# Transit frequency of a long-channel MOSFET in saturation

The transit frequency $f_T$ compares two responses to a small gate voltage: the drain current it controls and the current needed to charge the gate. For an n-channel transistor on a fully depleted silicon film, both follow from the charge in the channel. The result is

$$f_T=\frac{3\mu\,(V_{GS}-V_T)}{4\pi L^2}.$$

## Premises and conventions

The source is the voltage reference. The channel runs from the source at $x=0$ to the drain at $x=L$ and has width $W$. The gate oxide has capacitance per area $C_{ox}$. Drain current $I_D$ is positive when it flows into the drain, and $q$ is the positive elementary charge.

1. **Film.** The film has thickness $t_s$ and uniform acceptor concentration $N_A$. It is fully depleted of holes. The buried oxide has zero capacitance, so no electric field crosses the back surface of the film. The oxides and their interfaces hold no charge.
2. **Strong inversion.** The front surface potential is $\psi_s(x)=\psi_0+V(x)$, with $\psi_0$ constant. The channel voltage $V$ rises from $V(0)=0$ towards the drain.
3. **Gradual channel.** The charge balance at each $x$ is that of a one-dimensional stack. This relation is applied along the whole channel, up to the point where the electron charge vanishes.
4. **Transport.** Electrons move by drift with constant mobility $\mu$. The temperature is uniform and stays fixed when the gate voltage changes.
5. **Saturation.** For $V_{DS}>V_{GS}-V_T>0$, the current and the channel charge keep the values they reach at $V_{DS}=V_{GS}-V_T$. The channel length stays $L$.
6. **No parasitics.** Overlap and fringing capacitances, series resistances and gate leakage are zero.

## Step 1: channel charge

Let $Q_n(x)$ be the magnitude of the electron charge per area. By Gauss's law and premise 1, the positive gate charge per area balances the electrons and the ionised acceptors:

$$Q_g=Q_n+qN_At_s. \tag{1}$$

The same gate charge sets the voltage across the gate oxide. With a constant $V_F$ for the work-function difference, and with premise 2,

$$Q_g=C_{ox}\left(V_{GS}-V_F-\psi_0-V\right). \tag{2}$$

Equating (1) and (2) gives

$$Q_n=C_{ox}\left(V_{GS}-V_T-V\right),\qquad V_T=V_F+\psi_0+\frac{qN_At_s}{C_{ox}}. \tag{3}$$

The acceptor charge is the same at every $x$ because the film is fully depleted. It therefore enters the threshold voltage $V_T$ as a constant. Define the overdrive $V_{ov}=V_{GS}-V_T$, so that $Q_n=C_{ox}(V_{ov}-V)$.

## Step 2: drain current and transconductance

Electrons drift towards the drain with speed $\mu\,dV/dx$. The current through any cross-section is

$$I_D=W\mu C_{ox}(V_{ov}-V)\frac{dV}{dx}. \tag{4}$$

In steady state $I_D$ does not depend on $x$. Integration from source to drain, for $V_{DS}\le V_{ov}$, gives

$$I_DL=\mu WC_{ox}\int_0^{V_{DS}}(V_{ov}-V)\,dV
=\mu WC_{ox}\left(V_{ov}V_{DS}-\frac{V_{DS}^2}{2}\right).$$

At $V_{DS}=V_{ov}$ the electron charge at the drain end reaches zero, and the slope of $I_D$ with respect to $V_{DS}$ is also zero. Premise 5 then gives the saturation current

$$I_D=\frac{\mu WC_{ox}}{2L}V_{ov}^2. \tag{5}$$

Since $V_T$ does not depend on $V_{GS}$, $dV_{ov}/dV_{GS}=1$. The transconductance at fixed drain voltage is

$$g_m=\frac{\partial I_D}{\partial V_{GS}}=\frac{\mu WC_{ox}}{L}V_{ov}. \tag{6}$$

## Step 3: gate capacitance

The gate capacitance requires the total charge, hence the distribution of charge along the channel. Let $u(x)=V_{ov}-V(x)$. Integrating (4) from the source to a point $x$ gives

$$I_Dx=\mu WC_{ox}\int_{u(x)}^{V_{ov}}u'\,du'
=\frac{\mu WC_{ox}}{2}\left(V_{ov}^2-u^2\right).$$

Inserting (5) and solving for the non-negative root,

$$u(x)=V_{ov}\sqrt{1-\frac{x}{L}}. \tag{7}$$

The total electron charge has magnitude

$$Q_N=WC_{ox}\int_0^L u(x)\,dx
=WLC_{ox}V_{ov}\int_0^1\sqrt{1-\xi}\,d\xi
=\frac{2}{3}WLC_{ox}V_{ov}, \tag{8}$$

where $\xi=x/L$. By (1), the total gate charge is

$$Q_G=\frac{2}{3}WLC_{ox}V_{ov}+WLqN_At_s.$$

The second term does not change with gate voltage. Hence

$$C_g=\frac{\partial Q_G}{\partial V_{GS}}=\frac{2}{3}WLC_{ox}. \tag{9}$$

The factor $2/3$ is the average of $\sqrt{1-\xi}$ over the channel. In saturation $Q_G$ does not depend on $V_{DS}$, so the intrinsic gate-to-drain capacitance $-\partial Q_G/\partial V_{DS}$ is zero. All of $C_g$ acts between gate and source when the drain voltage changes are considered separately from the gate voltage changes.

## Step 4: current gain

Superimpose a small voltage of complex amplitude $v_g$ and angular frequency $\omega$ on $V_{GS}$. The time factor is $e^{j\omega t}$. Hold $V_{DS}$ constant, which short-circuits the drain for the signal.

At low frequency, the stored charge and the current follow their static dependence on the gate voltage to leading order in $\omega$. The gate current is the time derivative of the gate charge, so

$$i_g=j\omega C_gv_g+O(\omega^2),\qquad i_d=g_mv_g+O(\omega).$$

The short-circuit current gain $h_{21}=i_d/i_g$ therefore has the low-frequency form

$$h_{21}\simeq\frac{g_m}{j\omega C_g}. \tag{10}$$

The transit frequency is defined here by extending this low-frequency form to unit magnitude:

$$2\pi f_T=\lim_{\omega\to0}\omega|h_{21}|=\frac{g_m}{C_g}. \tag{11}$$

The higher-order terms in the two currents vanish in this limit. They do not affect $f_T$ under this definition.

## Step 5: result

Substitute (6) and (9) into (11):

$$f_T=\frac{1}{2\pi}\,
\frac{\mu WC_{ox}V_{ov}/L}{\tfrac23WLC_{ox}}
=\frac{3\mu V_{ov}}{4\pi L^2}. \tag{12}$$

Width and oxide capacitance cancel. Width multiplies both the controlled current and the charge that controls it. So does $C_{ox}$. At fixed mobility and overdrive, $f_T$ is therefore independent of width and oxide thickness. Halving $L$ under the same conditions multiplies $f_T$ by four.

The condition of fixed overdrive matters in two ways. First, (3) shows that $V_T$ depends on $C_{ox}$, so $V_{GS}$ must be adjusted with the oxide thickness to keep $V_{ov}$ fixed. Second, at fixed drain current, (5) gives $V_{ov}=\sqrt{2I_DL/(\mu WC_{ox})}$, and (12) becomes

$$f_T=\frac{3}{4\pi L^2}\sqrt{\frac{2\mu I_DL}{WC_{ox}}}. \tag{13}$$

At fixed current, a wider device thus has a lower $f_T$, because its overdrive is smaller.

## Link to the carrier transit time

From (7), the electron speed is

$$v(x)=\mu\frac{dV}{dx}=\frac{\mu V_{ov}}{2L\sqrt{1-x/L}}.$$

The time an electron takes to cross the channel is

$$\tau=\int_0^L\frac{dx}{v(x)}
=\frac{2L^2}{\mu V_{ov}}\int_0^1\sqrt{1-\xi}\,d\xi
=\frac{4L^2}{3\mu V_{ov}}. \tag{14}$$

The ratio $Q_N/I_D$ from (8) and (5) gives the same time. Comparison with (12) yields

$$f_T=\frac{1}{\pi\tau}. \tag{15}$$

The angular transit frequency is $2/\tau$, not $1/\tau$. The factor of two arises because $I_D$ is quadratic in overdrive while $Q_N$ is linear: $g_m=2I_D/V_{ov}$ and $C_g=Q_N/V_{ov}$.

## Numerical illustration: a fully depleted SOI device at 150 °C

Consider a model n-channel device with $L=$ 2 µm, $V_{GS}=$ 1.2 V and $V_{DS}=$ 1.5 V. Its threshold voltage at the operating temperature is assumed to be 0.4 V. The overdrive is then 0.800 V, which is smaller than $V_{DS}$, so the device is in saturation.

The mobility is assumed to follow

$$\mu(T)=\mu_r\left(\frac{T}{T_r}\right)^{-p},$$

with assumed parameters $\mu_r=$ 600 cm²/(V s), $T_r=$ 300 K and $p=$ 1.5. The operating temperature is 423.15 K, which gives $\mu=$ 358 cm²/(V s).

To evaluate the current and charge separately, take an assumed width of 20 µm, an assumed oxide thickness of 10 nm and an assumed relative oxide permittivity of 4. With $C_{ox}$ equal to the oxide permittivity divided by its thickness, equations (6), (9), (12) and (14) give:

| Quantity | Model value |
|---|---|
| Transconductance $g_m$ | 1.01 mA/V |
| Gate capacitance $C_g$ | 94.4 fF |
| Channel transit time $\tau$ | 186 ps |
| Transit frequency $f_T$ | 1.71 GHz |

The ratio $g_m/(2\pi C_g)$ reproduces the value of $f_T$ from (12), in which the assumed width, oxide thickness and permittivity do not appear. At the same overdrive, $f_T$ at 150 °C is 0.597 times its value at $T_r$, because it scales with the mobility. These values belong to the model device defined by the stated parameters.

The transit frequency $f_T$ from (12) is plotted against channel length on logarithmic axes for overdrives of 0.2, 0.4 and 0.8 V, with the temperature fixed at 150 °C and the threshold voltage at 0.4 V. The curves are parallel straight lines: doubling $L$ divides $f_T$ by four, while doubling the overdrive at the same length doubles it.

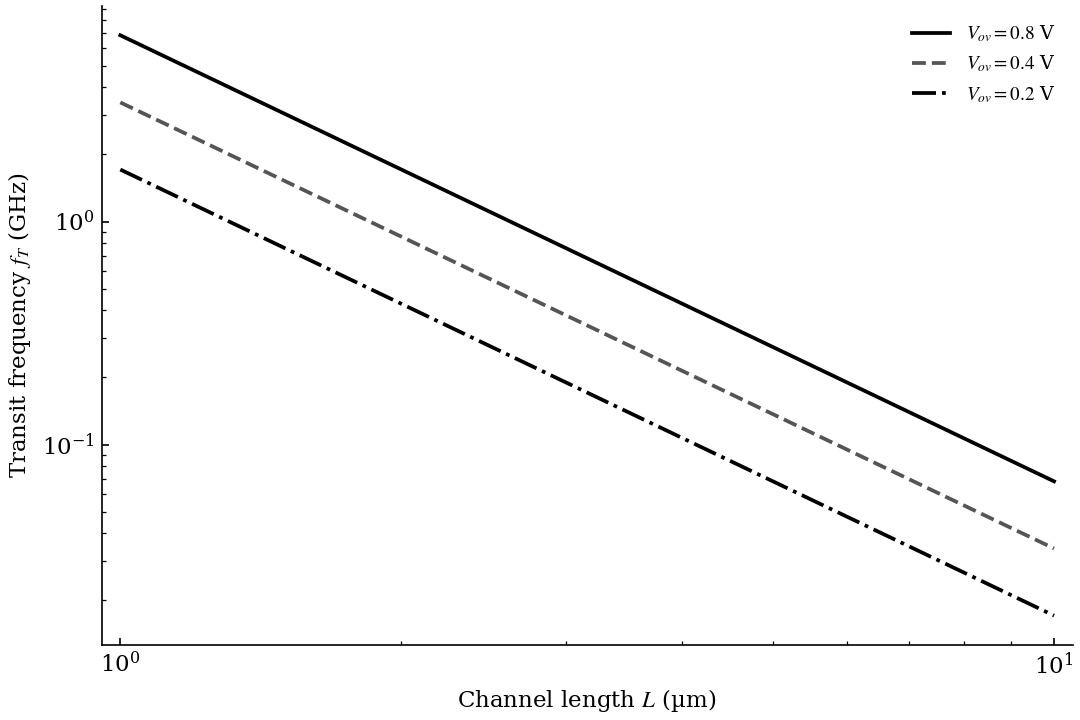

